\section*{Clear-field shadow of a pellicle particle: the assumption of a uniform footprint}

\subsection*{Statement}

An opaque flat disc of diameter $D$ lies on a pellicle at stand-off $h$ from the mask, parallel to it. The illumination cone at the mask has half-angle $a$, with
\begin{equation}
\sin a=\frac{\sigma\,\mathrm{NA}}{M},
\label{eq:cone}
\end{equation}
where $\mathrm{NA}$ is the image-side numerical aperture, $M$ the reduction and $\sigma$ the partial coherence factor. If the cone's footprint on the pellicle is weighted uniformly by area, the largest fractional loss of clear-field intensity is
\begin{equation}
\delta_0=\left(\frac{D}{2h\tan a}\right)^2 .
\label{eq:flat}
\end{equation}
A source that is uniform in direction cosines does not weight the footprint uniformly. For such a source the largest loss is
\begin{equation}
\delta=\frac{D^2}{(4h^2+D^2)\sin^2 a}
=\delta_0\,\frac{1+\tan^2 a}{1+\delta_0\tan^2 a},
\label{eq:full}
\end{equation}
and the first correction, at fixed $\delta_0$ and small $\tan a$, is
\begin{equation}
\frac{\delta-\delta_0}{\delta_0}=(1-\delta_0)\tan^2 a+O(\tan^4 a).
\label{eq:first}
\end{equation}
The correction is positive for $\delta_0<1$, so $\delta_0$ is not an upper bound for this source.

\subsection*{Premises}

\begin{itemize}
\item The mask is unpatterned, and the gap between mask and pellicle has refractive index 1. The cone is centred on the mask normal.
\item The source points are mutually incoherent. Equal areas of the source disc in the plane of direction cosines contribute equal clear-field intensity.
\item The pellicle film neither deflects rays nor changes their relative weights.
\item Light travels as rays, the limit $D\gg\sqrt{\lambda h}$, and the particle removes the rays that meet it.
\item The particle fits inside the footprint: $D/2<h\tan a$.
\end{itemize}

\subsection*{Where the assumption enters}

Consider one image point and its conjugate point on the mask. A ray leaving that mask point at angle $\theta$ to the normal crosses the pellicle at distance $\rho=h\tan\theta$ from the foot of the normal. The cone therefore fills a disc of radius $h\tan a$. Dividing the particle's area by the area of this footprint gives
\begin{equation}
\frac{\pi D^2/4}{\pi h^2\tan^2 a}=\delta_0 .
\end{equation}
This division gives every element of pellicle area the same weight. That is the assumption to be dropped.

\subsection*{Proof of the corrected result}

The radial coordinate in the plane of direction cosines is
\begin{equation}
u=\sin\theta=\frac{\rho}{\sqrt{h^2+\rho^2}},
\qquad
u\,du=\frac{h^2\rho\,d\rho}{(h^2+\rho^2)^2}.
\end{equation}
The source disc has area $\pi\sin^2 a$ in that plane. The fraction of the intensity carried per unit pellicle area is therefore
\begin{equation}
w(\rho)=\frac{h^2}{\pi\sin^2 a\,(h^2+\rho^2)^2},
\qquad \rho\le h\tan a,
\label{eq:weight}
\end{equation}
and zero outside the footprint. Its integral over the footprint is 1.

The weight falls as $\rho$ grows, so the loss is largest when the particle is centred on the normal. To see this, compare a centred disc with a displaced one and remove their common part. The two remainders have equal area. The remainder of the centred disc lies at $\rho\le D/2$, where the weight is at least $w(D/2)$. The other lies at $\rho\ge D/2$, where the weight is at most $w(D/2)$.

For the centred particle,
\begin{equation}
\delta=\int_0^{D/2}w(\rho)\,2\pi\rho\,d\rho
=\frac{1}{\sin^2 a}\,\frac{(D/2)^2}{h^2+(D/2)^2},
\end{equation}
which is the first form in \eqref{eq:full}. Substituting $D/(2h)=\sqrt{\delta_0}\,\tan a$ and $1/\sin^2 a=(1+\tan^2 a)/\tan^2 a$ gives the second form. Expanding that form in $\tan^2 a$ gives \eqref{eq:first}.

The correction changes sign across the footprint. For a particle small enough that $w$ is constant over it, the loss divided by $\delta_0$ is
\begin{equation}
\pi h^2\tan^2 a\;w(h\tan\theta)=\frac{\cos^4\theta}{\cos^2 a}.
\end{equation}
This ratio is $1/\cos^2 a$ at the centre and tends to $\cos^2 a$ as the particle approaches the rim from inside.

The scaled distance $\rho/(h\tan a)$ of a small particle from the foot of the normal is varied from the centre to the rim of the footprint, and the loss divided by $\delta_0$ is plotted for $\mathrm{NA}$ = 1.35, $M$ = 4 and $\sigma$ = 0.9. The ratio falls from 1.10 at the centre to 0.908 at the rim and crosses the uniform-footprint value 1 at a scaled distance of 0.70.

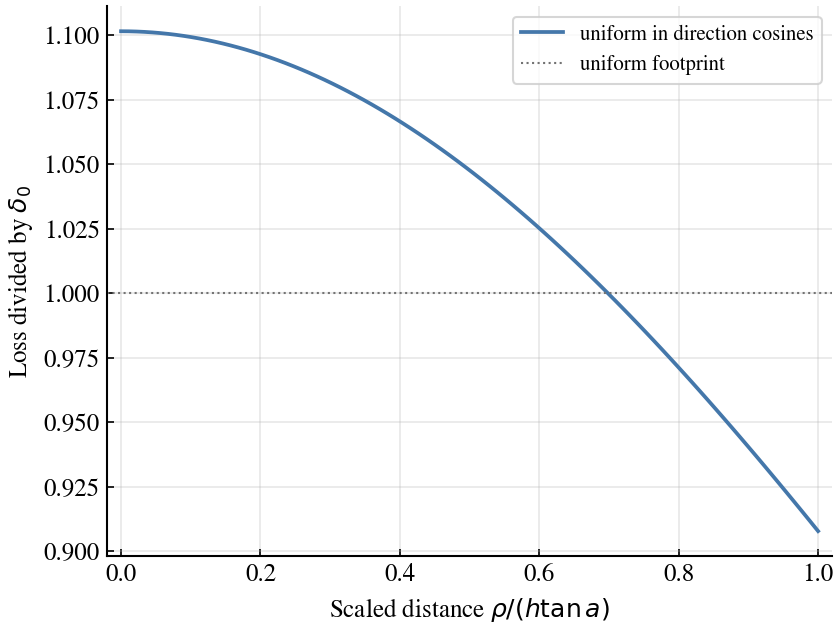

\subsection*{Size of the correction}

Take $D$ = 100 $\mu$m, $h$ = 6 mm, $\lambda$ = 193 nm, $\mathrm{NA}$ = 1.35, $M$ = 4 and $\sigma$ = 0.9. Then $\sin a$ = 0.3038, $\tan a$ = 0.3188, and the footprint radius is 1.91 mm.

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\
\hline
Uniform-footprint loss $\delta_0$ & 0.06832\% \\
Loss $\delta$ from \eqref{eq:full} & 0.07526\% \\
Relative correction $(\delta-\delta_0)/\delta_0$ & 10.2\% \\
First-order term $(1-\delta_0)\tan^2 a$ & 10.2\%
\end{tabular}
\end{center}

Dropping the assumption raises the largest loss by 10.2\% of its value, or by 0.00694\% of the clear-field intensity.

The ratio $D/\sqrt{\lambda h}$ is 2.94 here, so the setting does not lie deep in the ray limit. The values in the table are those of the ray model and contain no diffraction correction.